# Hole masses of a herringbone molecular layer

The effective mass of a hole is set by the curvature of the highest filled band at its maximum. In a molecular layer, that curvature follows from the distances between molecules and from the transfer integrals, the matrix elements that couple the orbitals of neighbouring molecules. We build the band of a herringbone layer from two such integrals, locate its top, and derive the hole masses along the two crystal axes.

## 1. Premises and conventions

**P1. Lattice.** The layer is flat, rigid and periodic. Its cell is a rectangle with side $a$ along $x$ and side $b$ along $y$. Each cell holds two molecules: A at the corner and B at the centre, displaced from A by $(a/2,\,b/2)$. The two differ in orientation, which makes the herringbone pattern. The orientations enter the model through the values of the transfer integrals.

**P2. Orbitals.** Each molecule contributes one real orbital, its highest occupied one, written $|\mathbf r\rangle$ for the molecule at $\mathbf r$. These orbitals are orthonormal. A and B have the same on-site energy, which is taken as the zero of energy.

**P3. Couplings.** The transfer integral for a bond vector $\boldsymbol\delta$ is $t_{\boldsymbol\delta}=\langle \mathbf r+\boldsymbol\delta|H|\mathbf r\rangle$. Here $H$ is the one-electron Hamiltonian, and no minus sign is placed in front of $t$. Each molecule has the six bonds in the table. The two diagonal couplings are equal, and all other integrals, including the direct one along $b$, are set to zero.

| Bond | Vectors $\boldsymbol\delta$ | Connects | Integral |
|---|---|---|---|
| Along $a$ | $\pm(a,\,0)$ | A to A, B to B | $t_a$ |
| First diagonal | $\pm(a/2,\,b/2)$ | A to B | $t_b$ |
| Second diagonal | $\pm(a/2,\,-b/2)$ | A to B | $t_b$ |

**P4. Signs.** Both integrals are positive, $t_a>0$ and $t_b>0$. Section 8 treats other signs.

**P5. Filling.** The electrons are independent, and $H$ does not depend on spin. In the neutral layer each orbital holds two electrons. Removing an electron leaves the molecular positions and the integrals unchanged.

The wave vector is $\mathbf k=(k_a,k_b)$, and the first Brillouin zone is $|k_a|\le\pi/a$, $|k_b|\le\pi/b$.

## 2. From bonds to a two-by-two matrix

Take $N$ cells with periodic boundary conditions. By Bloch's theorem, the eigenstates of a periodic Hamiltonian can be labelled by $\mathbf k$. For each sublattice $s=\mathrm A,\mathrm B$ form the normalised Bloch sum

$$
|s,\mathbf k\rangle=\frac{1}{\sqrt N}\sum_{\mathbf r\in s}e^{i\mathbf k\cdot\mathbf r}\,|\mathbf r\rangle ,
$$

with the phase evaluated at the position of each molecule. By P2 and P3, $H|\mathbf r\rangle=\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}|\mathbf r+\boldsymbol\delta\rangle$. Insert this and write $\mathbf r=(\mathbf r+\boldsymbol\delta)-\boldsymbol\delta$ in the phase:

$$
H|s,\mathbf k\rangle=\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}\,e^{-i\mathbf k\cdot\boldsymbol\delta}
\left[\frac{1}{\sqrt N}\sum_{\mathbf r\in s}e^{i\mathbf k\cdot(\mathbf r+\boldsymbol\delta)}\,|\mathbf r+\boldsymbol\delta\rangle\right].
$$

The bracket is again a Bloch sum with the same $\mathbf k$, on the sublattice where the bond ends. Each bond therefore adds $t_{\boldsymbol\delta}e^{-i\mathbf k\cdot\boldsymbol\delta}$ to one element of a two-by-two matrix.

The two bonds along $a$ stay on their own sublattice, so they give both diagonal elements:

$$
f(\mathbf k)=t_a\left(e^{ik_aa}+e^{-ik_aa}\right)=2t_a\cos(k_aa).
$$

The four diagonal bonds change sublattice and give the off-diagonal elements. Because they share one integral, their sum factorises:

$$
g(\mathbf k)=t_b\left(e^{ik_aa/2}+e^{-ik_aa/2}\right)\left(e^{ik_bb/2}+e^{-ik_bb/2}\right)
=4t_b\cos\frac{k_aa}{2}\cos\frac{k_bb}{2}.
$$

Both functions are real, and the matrix is

$$
H(\mathbf k)=\begin{pmatrix}f&g\\ g&f\end{pmatrix}.
$$

## 3. The bands and their top

Multiplying $H(\mathbf k)$ into the vectors $(1,\,1)$ and $(1,\,-1)$ returns the same vectors times $f+g$ and $f-g$. The two bands are thus

$$
E_\pm(\mathbf k)=2t_a\cos(k_aa)\pm4t_b\cos\frac{k_aa}{2}\cos\frac{k_bb}{2}. \tag{1}
$$

In the first zone both half-angles lie between $-\pi/2$ and $\pi/2$, so their cosines are non-negative. With $t_b>0$ this gives $g\ge0$, and $E_+$ is the upper band.

Each band holds $2N$ electrons, counting spin. The $2N$ molecules supply $4N$ electrons by P5, so both bands are full. The electron that is easiest to remove sits at the maximum of $E_+$.

No cosine exceeds 1, and both coefficients in $E_+$ are positive. The maximum is therefore reached where all three cosines equal 1, which within the zone is the single point $\mathbf k=0$:

$$
E_{\rm top}=2t_a+4t_b. \tag{2}
$$

The lower band obeys $E_-=f-g\le f\le2t_a$. It lies at least $4t_b$ below the top, so states closer to the top than $4t_b$ belong to $E_+$.

## 4. What the hole mass means

Removing an electron of wave vector $\mathbf k_e$ changes the total wave vector by $-\mathbf k_e$ and the total energy by $-E_+(\mathbf k_e)$. The hole is accordingly assigned the wave vector $\mathbf k=-\mathbf k_e$. Since $E_+$ is even in $\mathbf k$, the hole energy measured from its lowest value is

$$
\varepsilon(\mathbf k)=E_{\rm top}-E_+(\mathbf k)\ge0. \tag{3}
$$

Consider a uniform in-plane electric field $\mathbf F$, weak enough that it causes no transitions between bands. The semiclassical equation of motion is $\hbar\,d\mathbf k_e/dt=-q\mathbf F$, with $q>0$ the elementary charge. The empty state moves through the zone together with the filled ones, so the hole obeys $\hbar\,d\mathbf k/dt=+q\mathbf F$. Its group velocity is $v_i=\hbar^{-1}\partial\varepsilon/\partial k_i$, and the chain rule gives

$$
\frac{dv_i}{dt}=q\sum_j\left(m^{-1}\right)_{ij}F_j,\qquad
\left(m^{-1}\right)_{ij}=\frac{1}{\hbar^2}\frac{\partial^2\varepsilon}{\partial k_i\,\partial k_j}. \tag{4}
$$

This is Newton's law for a positive charge with an inverse-mass tensor. The top-of-band hole masses are the reciprocals of the principal values of that tensor at $\mathbf k=0$. The minus sign in Eq. (3) turns the downward curvature of the electron band into a positive hole mass.

## 5. Expansion about the top

Use $\cos x=1-x^2/2+O(x^4)$. The term from the bonds along $a$ becomes

$$
2t_a\cos(k_aa)=2t_a-t_aa^2k_a^2+O(k^4).
$$

In the diagonal term the half-angles turn the coefficient $1/2$ into $1/8$:

$$
4t_b\left(1-\frac{a^2k_a^2}{8}\right)\left(1-\frac{b^2k_b^2}{8}\right)
=4t_b-\frac{t_b}{2}a^2k_a^2-\frac{t_b}{2}b^2k_b^2+O(k^4).
$$

Add the two expressions and subtract the sum from Eq. (2). The constants cancel, and the quadratic part of the hole energy is

$$
\varepsilon_{\rm p}(\mathbf k)=\frac{a^2(2t_a+t_b)}{2}\,k_a^2+\frac{b^2t_b}{2}\,k_b^2, \tag{5}
$$

where the subscript stands for parabolic. There is no term in $k_ak_b$, so the crystal axes are the principal axes of the mass tensor. Applying Eq. (4), or equivalently matching Eq. (5) to $\hbar^2k_a^2/(2m_a)+\hbar^2k_b^2/(2m_b)$, gives the result:

$$
\boxed{\;m_a=\frac{\hbar^2}{a^2\,(2t_a+t_b)},\qquad m_b=\frac{\hbar^2}{b^2\,t_b}\;} \tag{6}
$$

Equation (6) holds at the top of the band under premises P1 to P5.

## 6. Bond contributions and the range of the parabola

The upper band is $f+g$, which is the sum of $t_{\boldsymbol\delta}\cos(\mathbf k\cdot\boldsymbol\delta)$ over all six bonds. Equation (3) can therefore be written as

$$
\varepsilon(\mathbf k)=\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}\left[1-\cos(\mathbf k\cdot\boldsymbol\delta)\right]. \tag{7}
$$

Differentiating twice at $\mathbf k=0$ gives

$$
\hbar^2\left(m^{-1}\right)_{ij}=\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}\,\delta_i\,\delta_j .
$$

Along an axis, each bond contributes its integral times the square of its projection on that axis. This accounts for each factor in Eq. (6):

- **Along $a$,** the two straight bonds give $2t_aa^2$, and the four diagonal bonds give $4t_b(a/2)^2=t_ba^2$.
- **Along $b$,** the straight bonds have no projection, and the diagonal bonds give $4t_b(b/2)^2=t_bb^2$.
- **In the mixed element,** the first diagonal gives $+t_bab/2$ and the second gives $-t_bab/2$. They cancel because the two couplings are equal.

Equation (7) also bounds the error of the parabola. For real $x$, Taylor's theorem gives

$$
0\le\frac{x^2}{2}-(1-\cos x)\le\frac{x^4}{24}.
$$

Let $\theta$ be the largest of the six phases $|\mathbf k\cdot\boldsymbol\delta|$. For each bond, $x^4/24\le(\theta^2/12)(x^2/2)$. Multiplying by the positive integrals and summing over the bonds yields

$$
0\le\varepsilon_{\rm p}-\varepsilon\le\frac{\theta^2}{12}\,\varepsilon_{\rm p}.
$$

To express $\theta$ through the energy, apply the Cauchy–Schwarz inequality:

$$
(\mathbf k\cdot\boldsymbol\delta)^2\le\left(\frac{k_a^2}{m_a}+\frac{k_b^2}{m_b}\right)\left(m_a\delta_x^2+m_b\delta_y^2\right)
=\frac{2\varepsilon_{\rm p}}{\hbar^2}\left(m_a\delta_x^2+m_b\delta_y^2\right).
$$

With Eq. (6), the right side is $2\varepsilon_{\rm p}/(2t_a+t_b)$ for a straight bond and $(1+t_a/t_b)\,\varepsilon_{\rm p}/(2t_a+t_b)$ for a diagonal bond. Taking the larger of the two gives

$$
0\le\frac{\varepsilon_{\rm p}-\varepsilon}{\varepsilon_{\rm p}}\le\eta,\qquad
\eta=\frac{\varepsilon_{\rm p}}{12\,(2t_a+t_b)}\,\max\!\left(2,\;1+\frac{t_a}{t_b}\right). \tag{8}
$$

The parabola overestimates the hole energy by at most the fraction $\eta$ of its own value, whatever the direction of $\mathbf k$.

## 7. Anisotropy and density of states

Dividing the two masses removes $\hbar$ and the overall energy scale:

$$
\frac{m_b}{m_a}=\frac{a^2}{b^2}\left(1+\frac{2t_a}{t_b}\right). \tag{9}
$$

The hole is lighter along $a$ when this ratio exceeds 1, that is, when

$$
\frac{t_a}{t_b}>\frac12\left(\frac{b^2}{a^2}-1\right). \tag{10}
$$

If the two sides are equal, the mass is isotropic even in a cell with $b>a$.

The masses also fix the number of states at the band edge. A contour of constant $\varepsilon_{\rm p}$ is an ellipse with semi-axes $\sqrt{2m_a\varepsilon_{\rm p}}/\hbar$ and $\sqrt{2m_b\varepsilon_{\rm p}}/\hbar$. Its area is $2\pi\sqrt{m_am_b}\,\varepsilon_{\rm p}/\hbar^2$. Per unit area of the layer, a unit area of $\mathbf k$ space holds $2/(2\pi)^2$ states, counting spin. The ellipse thus encloses $\sqrt{m_am_b}\,\varepsilon_{\rm p}/(\pi\hbar^2)$ states per unit area.

By Eq. (8), $\varepsilon/\varepsilon_{\rm p}$ tends to 1 at the edge. Differentiating the count with respect to energy then gives the band-edge density of states and its mass $m_d$:

$$
D_0=\frac{m_d}{\pi\hbar^2}=\frac{1}{\pi ab\sqrt{t_b\,(2t_a+t_b)}},\qquad m_d=\sqrt{m_am_b}. \tag{11}
$$

## 8. Other signs of the integrals

The sign of a real orbital is a free choice. Reversing every B orbital changes $t_b$ to $-t_b$ and leaves $t_a$ unchanged, since a straight bond joins two orbitals of the same sublattice. In Eq. (1) this exchanges the labels of the two bands and leaves the spectrum as it was. For negative $t_b$, Eq. (6) therefore holds with $|t_b|$ in place of $t_b$.

The sign of $t_a$ cannot be removed in this way. One straight bond and two diagonal bonds form a triangle, and the product of their integrals is $t_at_b^2$. Each orbital of the triangle appears twice in that product, so no reversal of orbitals changes it.

To see the effect of $t_a<0$, keep $t_b>0$ and set $u=\cos(k_aa/2)$ and $v=\cos(k_bb/2)$, both between 0 and 1. With $\cos(k_aa)=2u^2-1$, Eq. (1) gives

$$
E_+(0)-E_+(\mathbf k)=4(1-u)\left[t_a(1+u)+t_b\right]+4t_b\,u\,(1-v).
$$

For negative $t_a$ the square bracket is at least $2t_a+t_b$. If $2t_a+t_b>0$, both terms are non-negative, the top stays at $\mathbf k=0$, and Eq. (6) still applies. If $2t_a+t_b<0$, the expansion of Section 5 shows that $E_+$ rises along $k_a$ and falls along $k_b$. The zone centre is then a saddle point, and Eq. (6) does not describe the top of the band.

## 9. Numerical illustration: a model pentacene layer

Represent a pentacene layer by the rectangular lattice of P1 with two equivalent diagonal couplings. Take the assumed lattice constants $a$ = 0.6 nm and $b$ = 0.8 nm, and the assumed integrals $t_a$ = 40 meV and $t_b$ = 50 meV. These are round model parameters, so the results belong to the model and are not data for the material.

By Eq. (2), the top of the band lies 280 meV above the on-site energy. The two curvatures are

- $a^2(2t_a+t_b)$ = 46.8 meV nm²,
- $b^2t_b$ = 32 meV nm².

With $m_e$ the free-electron mass, $\hbar^2/m_e$ = 76.2 meV nm². Dividing this by each curvature gives the masses in units of $m_e$.

| Quantity | Equation | Model value |
|---|---|---|
| Hole mass $m_a$ | (6) | 1.63 $m_e$ |
| Hole mass $m_b$ | (6) | 2.38 $m_e$ |
| Ratio $m_b/m_a$ | (9) | 1.46 |
| Density-of-states mass $m_d$ | (11) | 1.97 $m_e$ |
| Band-edge density of states $D_0$ | (11) | 8.23 × 10¹⁴ cm⁻² eV⁻¹ |

The hole is lighter along $a$, as Eq. (10) requires: $t_a/t_b$ = 0.80 exceeds the threshold 0.39. The diagonal bonds supply the fraction $t_b/(2t_a+t_b)$ of the inverse mass along $a$, here 38 %, and all of the inverse mass along $b$.

To check the parabola at a thermal energy, set $\varepsilon_{\rm p}=k_BT$, with $k_B$ the Boltzmann constant. At $T$ = 300 K this is 25.9 meV, which is less than the distance $4t_b$ = 200 meV from the top to the lower band. The ellipse of this energy crosses the axes at $k_a$ = 1.05 nm⁻¹ and $k_b$ = 1.27 nm⁻¹.

At those two points the full expression, Eq. (7), gives hole energies of 25.2 meV and 25.3 meV. They lie 2.3 % and 2.1 % below the parabolic value, within the bound $\eta$ = 3.3 % of Eq. (8). Everywhere inside that ellipse, the masses 1.63 $m_e$ and 2.38 $m_e$ reproduce the hole energy of the model to within this bound.

The plot below compares the full hole energy, Eq. (7), with the parabola, Eq. (5), along both crystal axes for $a$ = 0.6 nm, $b$ = 0.8 nm, $t_a$ = 40 meV and $t_b$ = 50 meV. The energy rises faster along $a$, where the hole is lighter. Each parabola nearly coincides with the full band up to the line marking $k_BT$ at 300 K, and lies increasingly above it at larger wave vectors.

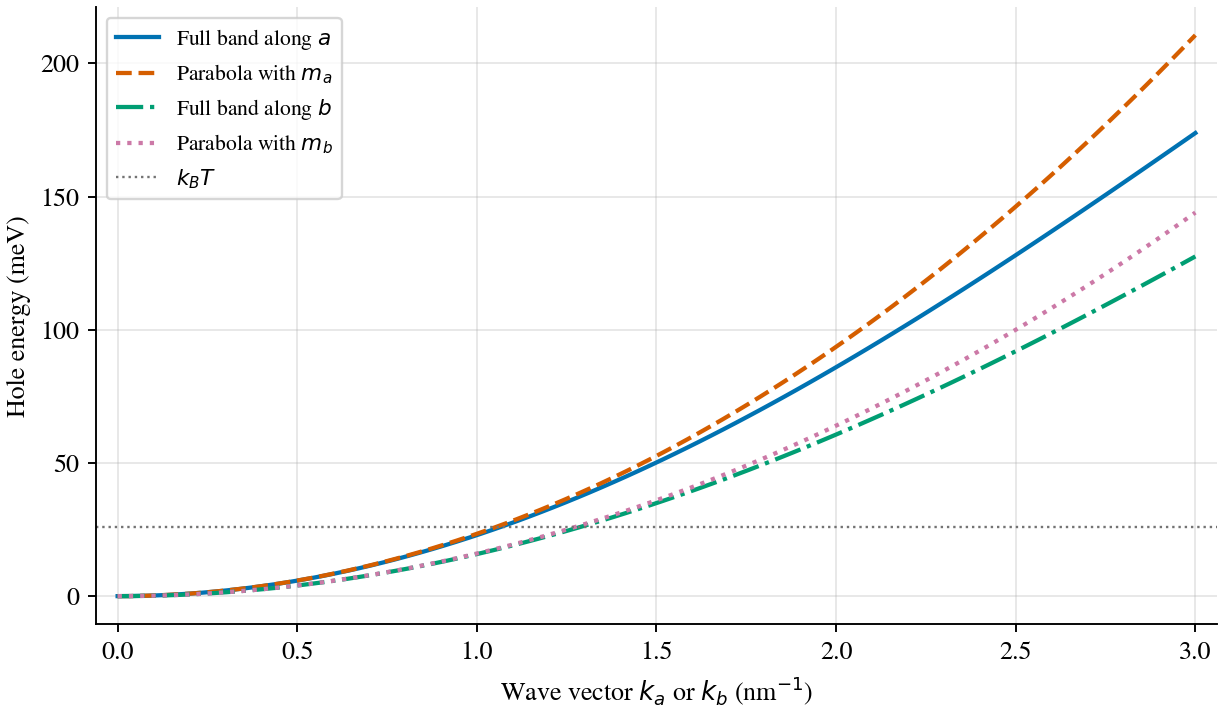

